# What keeps a torque from averaging away?

An electron on a magnetic site exchanges angular momentum with the site's magnetic moment. In this simple model, the angular momentum belonging to the moment is held along $z$, and the electron spin starts along $x$. Bonds to neighbouring sites supply angular momentum along $+y$ at a constant rate, different for each path.

The axes show the average spin components $\langle\sigma_x\rangle$ and $\langle\sigma_y\rangle$, multiplied by half the exchange splitting $\Delta$. The horizontal coordinate is then also the torque on the moment along $y$. Torques and supply rates are both angular momentum per time, so both are given in eV.

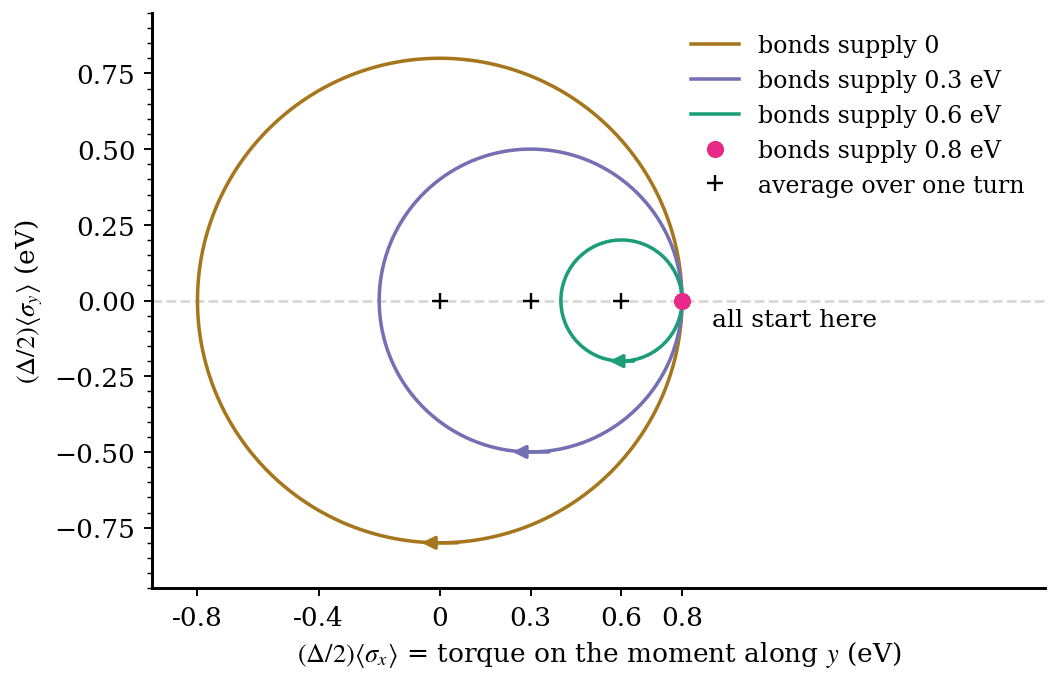

## Exercise

1. Take the middle-sized circle. At each of its two crossings of the dashed line, find the rate at which the electron spin's angular momentum along $y$ changes. Check the signs against the direction of travel.
2. Explain why the moment receives a lasting average torque on this circle, but none on the outermost one.
3. What is the smallest constant supply for which the torque never reverses?
4. Why does the magenta point stay put?

## Solution

**1.** What the bonds supply either goes to the moment or changes the electron spin:

$$\text{rate of change of spin}=\text{supply}-\text{torque}.$$

At the right crossing this gives $0.3-0.8=-0.5$ eV: the spin is paying for most of the torque. At the left crossing it gives $0.3-(-0.2)=+0.5$ eV: the spin takes up the supply and also draws angular momentum from the moment.

The arrow confirms this. The path runs clockwise, so it descends on the right, where the $y$ spin falls, and climbs on the left, where it rises.

**2.** The path closes. After one turn the electron spin is back where it began, so it has neither gained nor lost angular momentum overall. Everything the bonds delivered during the turn must have reached the moment, and the average torque therefore equals the supply. That is why the cross lies directly below the top of the circle: at the top the $y$ spin is momentarily constant, so there too torque equals supply.

The outermost circle has no supply. Its spin can only lend angular momentum and take it back, so the large initial torque leaves no average.

**3.** Every circle starts at $0.8$ eV and is centred at its supply $J$. Its left edge is as far from the centre as the start is:

$$J-(0.8-J)=2J-0.8\ \text{eV}.$$

The torque never reverses if this edge is not negative, so $J\ge0.4$ eV. The smallest circle passes this test; the middle one fails.

**4.** Here the supply matches the torque from the first moment, so the $y$ spin doesn't change. The $x$ spin could change only by precession of a $y$ component, and the point lies on the dashed line, where that component is zero. With both components constant, the torque is steady.